# Relaxation spectrum of a cell read through a distributed bitline

When the wordline opens, the cell and the bitline exchange charge through a set of decaying modes. This page derives their rates, finds what controls the slowest one, and evaluates it for a model vertical bitline of a 3D DRAM with $C_s/C_b=$ 0.2.

## Model and dimensionless groups

The bitline is uniform, with total resistance $R$ and total capacitance $C_b$. The coordinate $x$ runs from the sense end, $x=0$, to the cell, $x=1$. No current leaves at $x=0$. The cell capacitance $C_s$ connects at $x=1$ through a constant access resistance $R_a$. Leakage is absent.

A decay rate $\gamma$ depends on $R, C_b, R_a, C_s$. These five quantities involve two independent dimensions, resistance and capacitance, so three groups remain:

$$\gamma RC_b=k^2,\qquad r=\frac{C_s}{C_b},\qquad q=\frac{R_a}{R}.$$

In the time unit $RC_b$, the line voltage $u$ and the cell voltage $u_s$ obey

$$\dot u=u'',\quad u'(0)=0,\quad r\dot u_s=-u'(1)=\frac{u(1)-u_s}{q}.$$

For $q=0$ the last equality is replaced by $u_s=u(1)$.

The decay operator is symmetric in the inner product $\int_0^1uv\,dx+ru_sv_s$. Its quadratic form is $\int_0^1u'^2dx+(u(1)-u_s)^2/q$, which is non-negative. The rates are therefore real and non-negative. The rate zero belongs to the uniform voltage, the final state of charge sharing.

A decaying mode has $u=\cos kx\;e^{-k^2t/(RC_b)}$. At the cell, $u_s=\cos k-qk\sin k$ times the same exponential, and charge conservation gives $k\sin k=-rk^2(\cos k-qk\sin k)$. Hence

$$\boxed{(1-rqk^2)\sin k+rk\cos k=0}$$

or, where $1-rqk^2\neq0$, $\tan k=-rk/(1-rqk^2)$. The product form also covers a root at which both sides of the tangent form diverge.

Since $\sin k=0$ gives no positive root, an equivalent form is

$$\cot k=qk-\frac1{rk}.$$

On each interval $((n-1)\pi,n\pi)$ the left side falls from $+\infty$ to $-\infty$, while the right side rises. Each interval thus holds one root $k_n$, with $n=1,2,\dots$ The slowest time constant is $\tau_1=RC_b/k_1^2$.

## Bounds for every $r>0$ and $q\ge0$

For $0<k<\pi$, $k\cot k=1-k^2/3-k^4/45-\dots$, and all later coefficients are negative. The root condition becomes

$$\frac{1+r}{r}=\left(q+\frac13\right)k_1^2+\frac{k_1^4}{45}+\dots$$

Dropping the positive higher terms gives a lower bound on $\tau_1$:

$$\frac{\tau_1}{RC_b}>L,\qquad L=\frac{r(q+1/3)}{1+r}.$$

For the upper bound, divide the boxed function by $k$ and expand:

$$1+r-\left(rq+\frac r2+\frac16\right)k^2+\dots$$

As a function of $k^2$ this is entire, of order $1/2$, with simple zeros $k_n^2$. Hadamard's product theorem then gives

$$\sum_{n=1}^\infty\frac1{k_n^2}=\frac{rq+r/2+1/6}{1+r}=L+\frac16.$$

Every term is positive, so

$$L<\frac{\tau_1}{RC_b}<L+\frac16.$$

Restoring units, $L$ is the lumped time $(R_a+R/3)\,C_sC_b/(C_s+C_b)$. Access and line resistance contribute equally to it at $q=1/3$. The relative excess of $\tau_1$ over the lumped time is below $1/(6L)$.

## Small and large access resistance

**Large $q$, fixed $r$.** The series above gives $k_1^2\simeq(1+r)/(rq)$. Inserting this into its quartic term yields

$$\frac{\tau_1}{RC_b}=L+\frac1{45q}+O(q^{-2}).$$

**Small $q$, fixed $r$.** Let $\kappa$ solve $\tan\kappa=-r\kappa$. Linearising the cotangent equation about $\kappa$, with $\csc^2\kappa=1+1/(r\kappa)^2$, gives

$$k=\kappa\left[1-\frac{q\,r^2\kappa^2}{1+r+r^2\kappa^2}+O(q^2)\right].$$

**High modes.** For fixed $q>0$ and $n\to\infty$, the term $qk$ dominates the cotangent equation, and $k_n\simeq(n-1)\pi+1/[q(n-1)\pi]$. For $q=0$, instead, $k_n\to(n-\tfrac12)\pi$. The limits $q\to0$ and $n\to\infty$ do not commute; the change occurs around $qk\sim1$ when $rk\gg1$.

## Small and large cell capacitance

**Small $r$, fixed $\rho=rq$.** Here $\rho=R_aC_s/(RC_b)$ is the cell's own time in line units. At $r=0$ the boxed equation factorises into line modes $k=n\pi$ and a cell mode $k_c=\rho^{-1/2}$. Away from coincidences, linearising about each root gives

$$k\simeq n\pi\left[1-\frac r{1-\rho n^2\pi^2}\right],\qquad k^2\simeq k_c^2\,(1+r\,k_c\cot k_c).$$

At fixed $q$, $\rho$ vanishes with $r$, and the line modes reduce to $n\pi(1-r)$ to first order.

**Large $r$, fixed $q$.** The cell acts as a voltage source behind $R_a$, and the roots tend to $k_0$ with $\cot k_0=qk_0$. The next order is

$$k\simeq k_0+\frac1{r\,k_0\,(1+q+q^2k_0^2)}.$$

For $q=0$ the slowest root is $k_1\simeq\pi/2+2/(\pi r)$.

## Where the crossovers lie

**In $q$, at small $r$.** The $r=0$ values of the cell mode and the first line mode, $k_c$ and $\pi$, coincide at $\rho\pi^2=1$:

$$q_c=\frac1{\pi^2r},\qquad R_aC_s=\frac{RC_b}{\pi^2}.$$

Put $k=\pi+\delta$ at this point. To leading order the boxed equation becomes $2\delta^2/\pi-r\pi=0$, so the two roots repel:

$$k\simeq\pi\left(1\pm\sqrt{r/2}\right).$$

The splitting scales as $\sqrt r$, whereas the shifts away from the crossing scale as $r$.

The two lowest roots stay apart where the uncoupled values $k_c$ and $\pi$ cross, as seen here in $k_1$ and $k_2$ plotted against $q$ at fixed $r=$ 0.2. Towards large $q$, $k_1$ falls along with the cell mode while $k_2$ levels off near $\pi$; towards small $q$, it is $k_1$ that levels off, somewhat below $\pi$.

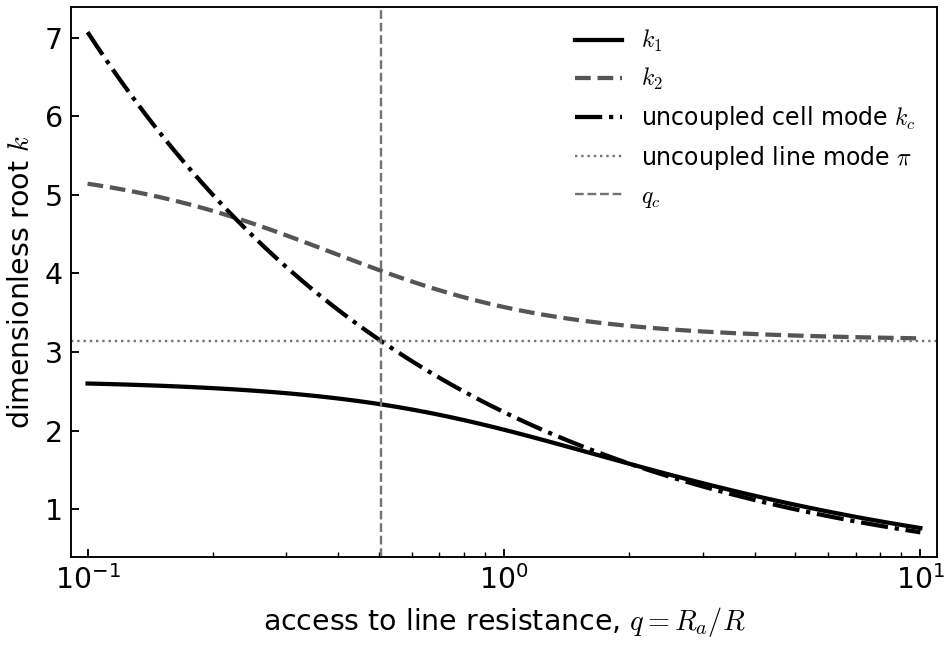

**In $r$.** For $q=0$, $k_1$ moves from $\pi$ to $\pi/2$ as $r$ grows. It passes the midpoint $3\pi/4$ at $r=4/(3\pi)$. For large $q$, the factor $r/(1+r)$ in $L$ places the crossover at $r=1$, where the smaller capacitance changes from $C_s$ to $C_b$.

**In stack height.** Let $N$ be the number of layers, with fixed line resistance and capacitance per layer and fixed $R_a$ and $C_s$. Then $RC_b\propto N^2$, while $r$ and $q$ both scale as $1/N$.

- In the short-line limit, $\tau_1\to R_aC_b\propto N$.
- In the long-line limit, $\tau_1\to RC_b/\pi^2\propto N^2$.
- The coincidence $\rho\pi^2=1$ is reached when the height is multiplied by $\pi\sqrt{rq}$, evaluated at the starting height.

## Numbers for the vertical bitline

The model takes $r=$ 0.2 and these assumed values: $R=$ 10000 Ω, $C_b=$ 20 fF and $R_a=$ 40000 Ω. They give $C_s=$ 4 fF, $q=$ 4 and $RC_b=$ 200 ps.

The table compares this case with two other access resistances at the same $r$. Times are in units of $RC_b$. The leading formula is, from top to bottom, the small-$q$ result, the lower root at the crossing, and the large-$q$ result.

| Regime | $q$ | $k_1$ | $\tau_1$ from root | $\tau_1$ from leading formula | $L$ | $L+1/6$ |
|---|---|---|---|---|---|---|
| Small $q$ | 0.05 | 2.63 | 0.145 | 0.145 | 0.0639 | 0.231 |
| Crossing $q_c$ | 0.507 | 2.33 | 0.183 | 0.217 | 0.140 | 0.307 |
| Model cell | 4 | 1.17 | 0.728 | 0.728 | 0.722 | 0.889 |

For the model cell, $\tau_1=$ 146 ps, against a lumped time of 144 ps. The next mode has a time constant of 19.2 ps. The slowest mode falls to 0.01 of its initial amplitude after 671 ps.

This cell lies on the access-limited side, since $q>q_c$. Under the stack-height scaling, the uncoupled values $k_c$ and $\pi$ coincide at 2.81 times the starting height, while the actual roots stay separate, one in each interval.